\section*{Margin comments on the Kuhn free-electron model of linear polyenes}

\paragraph{At ``the $\pi$ electrons move in a box''.}
The phrase stands for four premises. (i) An unbranched chain of $N$ carbon atoms, with $N$ even, supplies $N$ $\pi$ electrons. (ii) The nuclei are fixed, and the electrons move nonrelativistically, with the free-electron mass $m$, along one coordinate $x$ that follows the bonds. (iii) The electrons do not interact, but they obey the Pauli principle. (iv) The potential energy is infinite outside $0<x<L$ and equals $V(x)$ inside. Each orbital then solves
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+V(x)\psi=E\psi,\qquad \psi(0)=\psi(L)=0 .
\label{eq:schr}
\end{equation}
Take $V=0$ first. For $E\le 0$ the solution that vanishes at $x=0$ is a hyperbolic sine or a straight line, which has no second zero. For $E>0$ it is $\sin(\sqrt{2mE}\,x/\hbar)$, and the wall at $L$ requires $\sqrt{2mE}\,L/\hbar=n\pi$. Since $\sin^2$ averages to $1/2$ over the box, and $h=2\pi\hbar$, the normalised orbitals and their energies are
\begin{equation}
\phi_n=\sqrt{\frac{2}{L}}\,\sin\frac{n\pi x}{L},\qquad
E_n=\frac{n^2h^2}{8mL^2},\qquad n=1,2,\dots
\label{eq:box}
\end{equation}

\paragraph{At ``the gap is proportional to $N+1$''.}
By premise (iii) the total energy is a sum of orbital energies, and each orbital holds two electrons of opposite spin. The ground state fills $n=1,\dots,N/2$. Any excitation lifts at least one electron out of this set, so the cheapest one leads from the highest occupied orbital, $n=N/2$, to the lowest empty one, $n=N/2+1$. Its energy is
\begin{equation}
\Delta E_0=\frac{h^2}{8mL^2}\left[\Bigl(\frac N2+1\Bigr)^2-\Bigl(\frac N2\Bigr)^2\right]
=\frac{h^2(N+1)}{8mL^2}.
\label{eq:gap0}
\end{equation}
The factor $N+1$ is the sum of the two quantum numbers; no relation between $L$ and $N$ has entered.

\paragraph{At ``the chain absorbs at this energy''.}
Electric-dipole absorption needs a nonzero transition moment. Treat the chain as straight for this purpose. Write the product of two sines as a difference of cosines and use $\int_0^L x\cos(p\pi x/L)\,dx=-2L^2/(p\pi)^2$ for odd $p$, here $p=1$ and $p=N+1$:
\begin{equation}
\int_0^L\phi_{N/2}\,x\,\phi_{N/2+1}\,dx=-\frac{2L}{\pi^2}\left[1-\frac{1}{(N+1)^2}\right].
\label{eq:dipole}
\end{equation}
This is nonzero for every $N\ge2$, so the transition is allowed. With $c$ the speed of light, the condition $hc/\lambda_0=\Delta E_0$ gives the vacuum wavelength
\begin{equation}
\lambda_0=\frac{8mcL^2}{h(N+1)} .
\label{eq:lambda}
\end{equation}

\paragraph{At ``put $L=(N+1)d$''.}
This is a fifth premise. The nuclei sit at $x=jd$, $j=1,\dots,N$, where $d$ is the mean bond length, and each wall stands one bond length beyond an end atom. The $N-1$ bonds and two end segments add up to $(N+1)d$. Equations \eqref{eq:gap0} and \eqref{eq:lambda} become
\begin{equation}
\Delta E_0=\frac{h^2}{8md^2(N+1)},\qquad \lambda_0=\frac{8mcd^2}{h}\,(N+1).
\label{eq:closing}
\end{equation}
The gap of the flat box therefore closes as $1/(N+1)$.

The same premise fixes where the charge lies. The identity $1+2\sum_{n=1}^{N/2}\cos 2nu=\sin[(N+1)u]/\sin u$, with $u=\pi x/L$, sums the ground-state electron density to
\begin{equation}
\rho(x)=2\sum_{n=1}^{N/2}\phi_n^2=\frac1d-\frac{\sin(\pi x/d)}{L\sin(\pi x/L)} .
\label{eq:density}
\end{equation}
At every nucleus $\rho=1/d$, one electron per bond length. The density exceeds $1/d$ between atoms 1 and 2, 3 and 4, and so on, and falls below $1/d$ in the intervening bonds.

\paragraph{At ``bond alternation''.}
Call the bonds of higher density double bonds. As a sixth premise, represent alternation by a sinusoidal potential of period $2d$ with its minima at their midpoints:
\begin{equation}
V(x)=V_0\sin\frac{\pi x}{d},\qquad V_0\ge0 .
\label{eq:pot}
\end{equation}
Here $V_0$ is the amplitude, half the distance from trough to crest, and it is taken to be independent of $N$.

Put $M=N+1$, an odd number, so that $V=V_0\sin(M\pi x/L)$. The integral $\int_0^L\cos(p\pi x/L)\sin(M\pi x/L)\,dx$ equals $2LM/[\pi(M^2-p^2)]$ for even $p$ and vanishes for odd $p$. Since $L\phi_n\phi_l$ is the difference of the cosines with $p=n-l$ and $p=n+l$, the matrix elements of $V$ are
\begin{equation}
V_{nl}=\frac{2MV_0}{\pi}\left[\frac{1}{M^2-(n-l)^2}-\frac{1}{M^2-(n+l)^2}\right]
\label{eq:matrix}
\end{equation}
for even $n+l$, and zero for odd $n+l$.

\paragraph{At ``alternation widens the gap''.}
First-order perturbation theory shifts level $n$ by $V_{nn}$. The first term in the bracket is then the same for all levels and cancels from the gap. The denominator of the second is $2M-1$ for $2n=M-1$ and $-(2M+1)$ for $2n=M+1$. Hence
\begin{equation}
\Delta E^{(1)}=\Delta E_0+\frac{2MV_0}{\pi}\left[\frac{1}{2M+1}+\frac{1}{2M-1}\right]
=\Delta E_0+\frac{2V_0}{\pi}\,\frac{4M^2}{4M^2-1}.
\label{eq:first}
\end{equation}
The expansion presupposes couplings that are small against level separations. For large $N$, \eqref{eq:matrix} couples the levels $N/2$ and $N/2+2$ with strength $V_0/\pi$, while their separation approaches $2\Delta E_0$. The condition is thus $V_0\ll\Delta E_0$. By \eqref{eq:closing} a growing chain violates it at any fixed $V_0>0$, so the long-chain limit needs a separate argument.

\paragraph{At ``for a long chain''.}
The two orbitals that bound the gap have wave numbers $k\pm\pi/(2L)$, where $k=\pi/(2d)$, and the potential is $V_0\sin2kx$. Write
\begin{equation}
\psi=a(x)\sin kx+b(x)\cos kx,\qquad E=E_c+\varepsilon,\qquad E_c=\frac{\hbar^2k^2}{2m}.
\label{eq:ansatz}
\end{equation}
Differentiation and the product formulas for sines and cosines give
\begin{equation}
\psi''=(a''-k^2a-2kb')\sin kx+(b''-k^2b+2ka')\cos kx ,
\end{equation}
\begin{equation}
V\psi=\frac{V_0}{2}\,\bigl(b\sin kx+a\cos kx+b\sin3kx-a\cos3kx\bigr).
\end{equation}
The two-wave approximation drops $a''$ and $b''$, on the premise that the envelopes vary slowly over the length $1/k$, which for the two levels in question means $N\gg1$. It also drops the waves of wave number $3k$, whose kinetic energy lies $8E_c$ higher, on the premise $V_0\ll8E_c$. By \eqref{eq:closing}, $8E_c=2(N+1)\Delta E_0$, so the second premise reads $V_0/\Delta E_0\ll2(N+1)$, and a long chain may have $V_0\gg\Delta E_0$. Matching the coefficients of $\sin kx$ and $\cos kx$ in \eqref{eq:schr}, with $g=\hbar^2k/m$, leaves
\begin{equation}
g\,b'+\frac{V_0}{2}\,b=\varepsilon a,\qquad -g\,a'+\frac{V_0}{2}\,a=\varepsilon b .
\label{eq:env}
\end{equation}
The wall at $x=0$ requires $b(0)=0$. Because $kL=M\pi/2$ with $M$ odd, $\cos kL=0$, and the other wall requires $a(L)=0$.

\paragraph{At ``no level lies inside the gap''.}
For $\varepsilon=0$ the two equations \eqref{eq:env} decouple, and the wall conditions force $a=b=0$. For $\varepsilon\ne0$, eliminating $a$ gives
\begin{equation}
-g^2b''+\frac{V_0^2}{4}\,b=\varepsilon^2b,\qquad b(0)=0,\qquad g\,b'(L)+\frac{V_0}{2}\,b(L)=0 .
\label{eq:b}
\end{equation}
If $|\varepsilon|\le V_0/2$, then $b$ is proportional to $\sinh\kappa x$ with $\kappa>0$, or to $x$. In both cases $b(L)$ and $b'(L)$ have the same sign, and the last condition cannot be met. This step uses the sign chosen in \eqref{eq:pot}, that is, a chain that ends in double bonds.

The remaining solutions are $b=\sin qx$, with
\begin{equation}
\varepsilon=\pm\sqrt{g^2q^2+V_0^2/4},\qquad gq\cos qL+\frac{V_0}{2}\sin qL=0 .
\label{eq:levels}
\end{equation}
Set $\theta=qL$ and note from \eqref{eq:closing} that $g/L=\pi\hbar^2/(2mdL)=\Delta E_0/\pi$. The condition on $q$ becomes
\begin{equation}
\theta\cot\theta=-\frac{\pi V_0}{2\,\Delta E_0}.
\label{eq:theta}
\end{equation}
On each interval $(r-\tfrac12)\pi\le\theta<r\pi$, $r=1,2,\dots$, the left side falls monotonically from $0$ to $-\infty$, and between these intervals it is positive. Each interval therefore holds one root, and the levels keep their order as $V_0$ grows.

At $V_0=0$ the first root is $\theta=\pi/2$. Then $a=\pm\cos qx$ and $\psi=\pm\sin[(k\pm q)x]$, which are the orbitals $n=N/2+1$ and $n=N/2$. The two signs of $\varepsilon$ at the first root thus mark the lowest empty and the highest occupied level. Their separation is
\begin{equation}
\Delta E=\sqrt{V_0^2+\Bigl(\frac{2\theta}{\pi}\,\Delta E_0\Bigr)^2},\qquad \frac{\pi}{2}\le\theta<\pi .
\label{eq:gap}
\end{equation}

\paragraph{At ``the gap saturates''.}
For $V_0\ll\Delta E_0$, put $\theta=\pi/2+\delta$. To first order $\theta\cot\theta=-\pi\delta/2$, so $\delta=V_0/\Delta E_0$ and $\Delta E=\Delta E_0+2V_0/\pi$. This agrees with \eqref{eq:first} at large $N$.

For any ratio of the two energies, the range of $\theta$ in \eqref{eq:gap} gives
\begin{equation}
\sqrt{V_0^2+\Delta E_0^2}\le\Delta E<\sqrt{V_0^2+4\,\Delta E_0^2}.
\label{eq:bounds}
\end{equation}
As $N\to\infty$ at fixed $V_0>0$, $\Delta E_0$ vanishes and both bounds tend to $V_0$. In that limit \eqref{eq:theta} drives $\theta$ to $\pi$, and expanding the square root yields
\begin{equation}
\Delta E\simeq V_0+\frac{2\,\Delta E_0^2}{V_0}\;\longrightarrow\;V_0 .
\label{eq:limit}
\end{equation}
Within the two-wave approximation the gap saturates at the amplitude $V_0$, with an excess that decays as $1/(N+1)^2$. The wavelength $\lambda=hc/\Delta E$ approaches $hc/V_0$ from below.

\paragraph{At ``for hexatriene''.}
Take $N=6$, with an assumed bond length $d=0.14$ nm and an assumed amplitude $V_0=2$ eV. The results belong to the model with these two parameters.

The box has length $L=7d=0.980$ nm. The transition $3\to4$ in the flat box has, by \eqref{eq:gap0} and \eqref{eq:lambda},
\begin{equation}
\Delta E_0=2.74\ \mathrm{eV},\qquad \lambda_0=452\ \mathrm{nm}.
\end{equation}
With alternation, the first-order formula \eqref{eq:first} gives 4.02 eV. For the two-wave treatment, $V_0/(8E_c)=0.052$ and $\pi V_0/(2\Delta E_0)=1.15$. The first root of \eqref{eq:theta} is $\theta=2.075$, and \eqref{eq:gap} gives
\begin{equation}
\Delta E=4.14\ \mathrm{eV},\qquad \lambda=300\ \mathrm{nm}.
\end{equation}
The two-wave premises can be bypassed by diagonalising the matrix $E_n\delta_{nl}+V_{nl}$, built from \eqref{eq:box} and \eqref{eq:matrix}. With the lowest 40 box orbitals as basis, its third and fourth eigenvalues differ by 4.15 eV. Equation \eqref{eq:gap} reproduces this value to within one per cent.

Lengthening the chain at the same $d$ and $V_0$ increases the flat-box wavelength without bound, by 129 nm for each added pair of carbon atoms. With alternation, the two-wave gap instead tends to 2 eV and the wavelength to 620 nm.

The saturation found in \eqref{eq:limit} is shown in the figure, which follows the gap along the series at $d=0.14$ nm and $V_0=2$ eV, with the curves drawn continuously through the even values of $N$. The flat-box gap closes as $1/(N+1)$, whereas the two-wave gap \eqref{eq:gap} levels off and approaches $V_0$ from above. The first-order result \eqref{eq:first} stays close to the two-wave gap for short chains, but as $\Delta E_0$ shrinks it falls below $V_0$ and heads for the wrong limit, $2V_0/\pi=1.27$ eV.

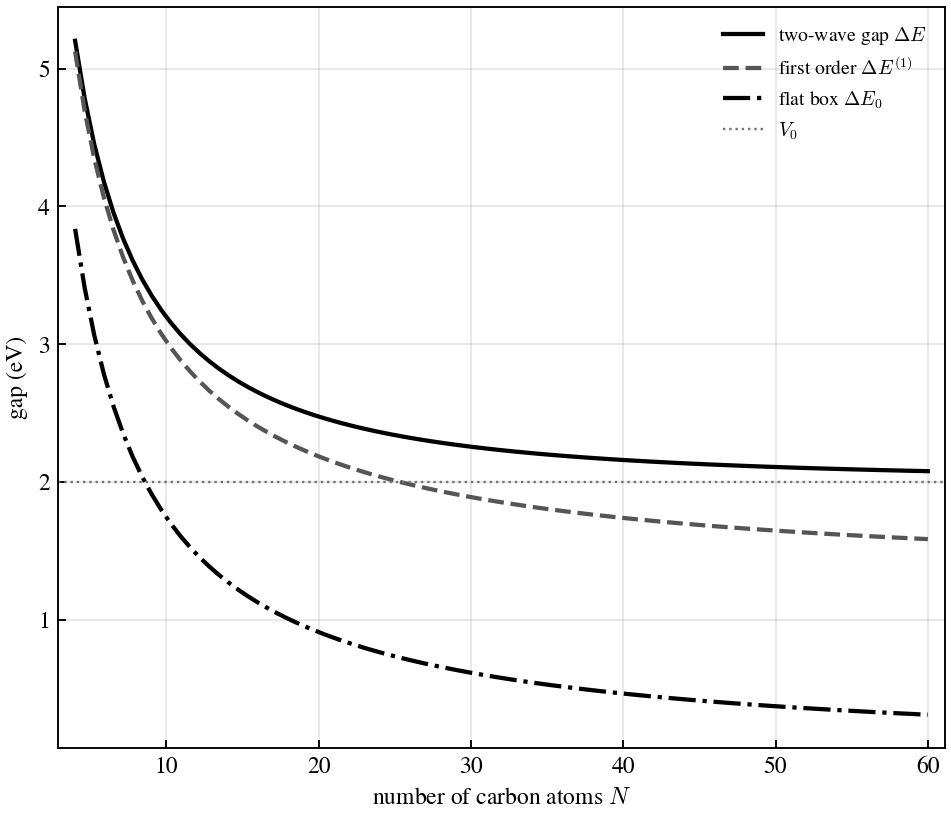

